\section*{Barrier field and gate leakage beyond pinch-off}

\subsection*{Claim and conventions}

I want the field in an undoped InAlN barrier between a Schottky gate and GaN, on both sides of threshold. The claim is that the field rises while the gate empties the electron gas. Once the gas is gone it stays at $\sigma/\varepsilon_b$, provided that the net charge beyond the channel is negligible against $\sigma$. A vertical leakage current set by this field then saturates too.

The coordinate $z$ runs from the gate ($z=0$) through the barrier (thickness $d$) and the GaN buffer (thickness $L$) to a back plane. The heterointerface carries a fixed positive polarisation charge $\sigma$ per area and $n_s$ electrons per area. I write $q>0$ for the elementary charge, and $\varepsilon_b$, $\varepsilon_c$ for the absolute permittivities of barrier and GaN. The fields $F$ (barrier) and $G$ (buffer, at its top) count as positive when they point towards the gate.

I choose the potential $\psi$ so that the GaN conduction-band edge is at $-q\psi$ and the barrier edge at $-q\psi+\Delta E_C$, with the source Fermi level as zero of energy. At the gate the barrier edge lies at $\phi_B-qV_G$, where $\phi_B$ is the Schottky barrier height. Hence
\begin{equation}
\psi(0)=-v,\qquad v=V_F-V_G,\qquad V_F=\frac{\phi_B-\Delta E_C}{q}.
\label{eq:v}
\end{equation}
I consider $v\ge 0$, so making the gate more negative increases $v$. The back plane is held at $\psi=0$. The gas is a sheet without kinetic energy, in contact with the source.

\subsection*{Route 1: Gauss's law and the potential drop}

I integrate Gauss's law from inside the barrier to inside the back-plane metal, where the field vanishes. Let $Q_b$ be the net charge per area beyond the gas, in the buffer and on the back plane together. Since $F$ points towards $-z$,
\begin{equation}
\varepsilon_b F=\sigma-qn_s+Q_b .
\label{eq:gauss}
\end{equation}
Below threshold $n_s=0$, and the departure of $F$ from $\sigma/\varepsilon_b$ is exactly $Q_b/\varepsilon_b$. A positive $Q_b$ raises the field and a negative one lowers it.

To find $Q_b$ I take a buffer free of space charge. Then $G$ is uniform, all of $Q_b$ sits on the back plane, and $Q_b=\varepsilon_cG$. The potential rises by $v$ from gate to back plane:
\begin{equation}
Fd+GL=v .
\label{eq:drop}
\end{equation}

\emph{Gas present.} A sheet in contact with the source holds the GaN band edge at the source Fermi level, so $\psi(d)=0$. The buffer then has no potential difference across it, $G=0$, and
\begin{equation}
F=\frac{v}{d},\qquad qn_s=\sigma-\frac{\varepsilon_b v}{d}.
\label{eq:on}
\end{equation}
The density reaches zero at
\begin{equation}
v_T=\frac{\sigma d}{\varepsilon_b},\qquad V_T=V_F-\frac{\sigma d}{\varepsilon_b}.
\label{eq:vt}
\end{equation}

\emph{Gas absent.} For $v>v_T$ I set $n_s=0$, so that $\varepsilon_bF=\sigma+\varepsilon_cG$. Inserting this in \eqref{eq:drop} gives
\begin{equation}
G\left(L+\frac{\varepsilon_c}{\varepsilon_b}d\right)=v-v_T ,
\label{eq:g}
\end{equation}
and therefore
\begin{equation}
F=\frac{\sigma}{\varepsilon_b}+\frac{v-v_T}{d+\varepsilon_bL/\varepsilon_c}.
\label{eq:off}
\end{equation}
Here $\psi(d)=-GL<0$: the GaN edge lies above the source Fermi level, which agrees with an empty channel. The two branches meet at $v_T$. At fixed $v$ the second term of \eqref{eq:off} vanishes as $L\to\infty$, which is the saturation. For finite $L$ the slope of $F$ against $v$ drops at threshold by the factor
\begin{equation}
s=\frac{(dF/dv)_{\rm off}}{(dF/dv)_{\rm on}}=\frac{1}{1+\varepsilon_bL/(\varepsilon_cd)} .
\label{eq:s}
\end{equation}

\subsection*{Route 2: minimum of the energy at fixed gate voltage}

Now I do not prescribe the potential of the channel. I let the charges find their lowest energy. Let $-X$ be the charge per area at the gate face and $Y$ the charge on the back plane, with a buffer free of space charge. Neutrality of the whole stack reads
\begin{equation}
qn_s=\sigma+Y-X\ge 0 .
\label{eq:constraint}
\end{equation}
The fields have magnitudes $X/\varepsilon_b$ and $|Y|/\varepsilon_c$. The function to minimise is the field energy minus the work of the voltage sources. The source and the back plane are at $\psi=0$ and contribute no work term. The gate face has charge $-X$ at potential $-v$, so
\begin{equation}
\Omega=\frac{X^2d}{2\varepsilon_b}+\frac{Y^2L}{2\varepsilon_c}-vX .
\label{eq:omega}
\end{equation}
Fixed bound charge at the gate face adds a constant at given $v$, which I drop.

For a given $X$, the constraint \eqref{eq:constraint} demands $Y\ge X-\sigma$. The cheapest permitted choice is $Y=0$ if $X\le\sigma$ and $Y=X-\sigma$ if $X>\sigma$. With $(a)_+=\max(0,a)$ one variable remains:
\begin{equation}
\Omega(X)=\frac{X^2d}{2\varepsilon_b}+\frac{(X-\sigma)_+^2L}{2\varepsilon_c}-vX .
\label{eq:reduced}
\end{equation}
This function is strictly convex and has a continuous derivative, so its single minimum obeys
\begin{equation}
\frac{Xd}{\varepsilon_b}+\frac{(X-\sigma)_+L}{\varepsilon_c}=v .
\label{eq:stationary}
\end{equation}

If $v\le\sigma d/\varepsilon_b$, the solution is $X=\varepsilon_bv/d\le\sigma$. With $F=X/\varepsilon_b$ this is \eqref{eq:on}. If $v>\sigma d/\varepsilon_b$, the solution has $X>\sigma$ and $n_s=0$, and
\begin{equation}
F=\frac{X}{\varepsilon_b}=\frac{v+\sigma L/\varepsilon_c}{d+\varepsilon_bL/\varepsilon_c}.
\label{eq:off2}
\end{equation}
Subtracting $\sigma/\varepsilon_b$ from the right-hand side leaves $(v-\sigma d/\varepsilon_b)/(d+\varepsilon_bL/\varepsilon_c)$, which is \eqref{eq:off}.

The energy shows why the field rises more slowly beyond threshold. Up to $X=\sigma$ the gate charge grows by expelling electrons to the source, and no field enters the buffer. Beyond $\sigma$ each further gate charge needs a partner on the back plane, and the energy of that pair contains a term proportional to $L$.

\subsection*{Consequence for the leakage}

Suppose that the vertical current density at fixed temperature is a positive, continuously differentiable function $J(F)$. Then
\begin{equation}
\frac{d\ln J}{dv}=\frac{d\ln J}{dF}\,\frac{dF}{dv}.
\label{eq:chain}
\end{equation}
The first factor is continuous at threshold, so for nonzero $d\ln J/dF$ the logarithmic slope of the leakage drops there by the same factor $s$, whatever the form of $J(F)$. As $L\to\infty$ at fixed $v$, $J$ below threshold tends to $J(\sigma/\varepsilon_b)$.

As a definite case I take Fowler--Nordheim tunnelling of electrons from the gate through a triangular barrier, without image force and with a field-independent prefactor $A$:
\begin{equation}
J=AF^2e^{-B/F},\qquad B=\frac{4\sqrt{2m^*}\,\phi_B^{3/2}}{3q\hbar}.
\label{eq:fn}
\end{equation}
The exponent $B/F$ is twice the integral of the decay constant $\sqrt{2m^*(\phi_B-qFz)}/\hbar$ from the gate to the classical exit point $z=\phi_B/(qF)$.

\subsection*{Numbers for the InAlN/GaN stack}

The given data are $\sigma/q=$ 0.27 nm$^{-2}$, $d=$ 10 nm and $L=$ 2000 nm. For GaN I use the static permittivity along $c$, $\varepsilon_c/\varepsilon_0=$ 10.4 (Ioffe Institute). The model parameters are assumed: $\varepsilon_b/\varepsilon_0=$ 10, $\phi_B=$ 1.0 eV, $\Delta E_C=$ 0.7 eV and $m^*/m_e=$ 0.3. The results below are therefore those of the model.

As the gate is made more negative, the barrier field rises along one common line down to $V_T$; beyond it the rise is weaker the thicker the buffer, and for $L=$ 2000 nm the field is almost constant. The curves show $F$ from \eqref{eq:on} and \eqref{eq:off} against $V_G$ for $L=$ 20, 100 and 2000 nm, with $d=$ 10 nm, $\sigma/q=$ 0.27 nm$^{-2}$ and the other parameters held at the values above.

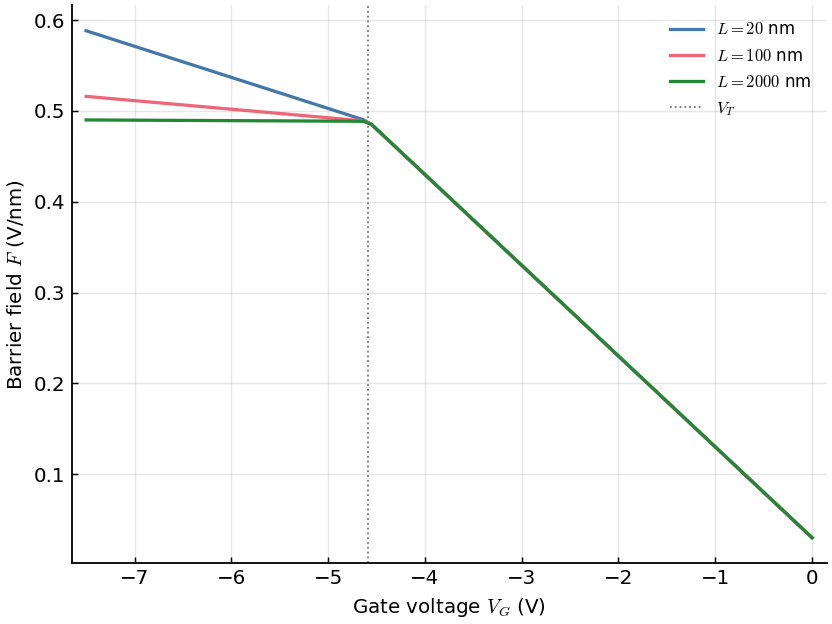

The saturation field is 0.489 V/nm, the threshold voltage is −4.59 V, and the slope factor is $s=$ 0.00517. I compare three states: half the polarisation charge compensated by the gas, threshold, and 3 V beyond threshold. $J_s$ is the current density at $F=\sigma/\varepsilon_b$.

\begin{center}
\begin{tabular}{lcccc}
State & $V_G$ (V) & $n_s$ (nm$^{-2}$) & $F$ (V/nm) & $\log_{10}(J/J_s)$\\
\hline
Half compensated & −2.14 & 0.135 & 0.2443 & −3.93\\
Threshold & −4.59 & 0 & 0.4886 & 0\\
Beyond threshold & −7.59 & 0 & 0.4901 & 0.0133
\end{tabular}
\end{center}

The first step takes 2.44 V of gate voltage and raises the current by 3.93 decades. The second step is larger in voltage, yet it raises the field by 0.318 \% and the current by 3.11 \%.

Two premises can be checked. In the half-compensated state the tunnelling exit point is 4.09 nm from the gate, inside the barrier, and a higher field brings it closer to the gate. In the last state the buffer drops 2.98 V. With a GaN gap of 3.44 eV at 300 K (Wing 2021), the valence-band edge at the interface is still 0.456 eV below the source Fermi level, consistent with leaving out a hole sheet.

\subsection*{What each route assumes}

Both routes take a laterally uniform stack, a $\sigma$ independent of voltage, a barrier without space charge, a sheet gas without kinetic energy, and leakage that adds no charge. For \eqref{eq:off} both also need a buffer without holes or fixed charge, and a back plane at $\psi=0$.

Route 1 puts in by hand that the gas holds $\psi(d)=0$. Its first step \eqref{eq:gauss} needs neither a neutral buffer nor equilibrium between gas and source, so it covers any buffer charge once $Q_b$ is known.

Route 2 needs linear, lossless dielectrics, so that the field energy is a function of the charges, and free exchange of electrons between gas and source. In return, the pinning of the channel potential and the position of the threshold follow from the minimum and the condition $n_s\ge0$.

The leakage result adds one premise to either route: at fixed temperature, $J$ depends on the gate voltage through $F$ alone.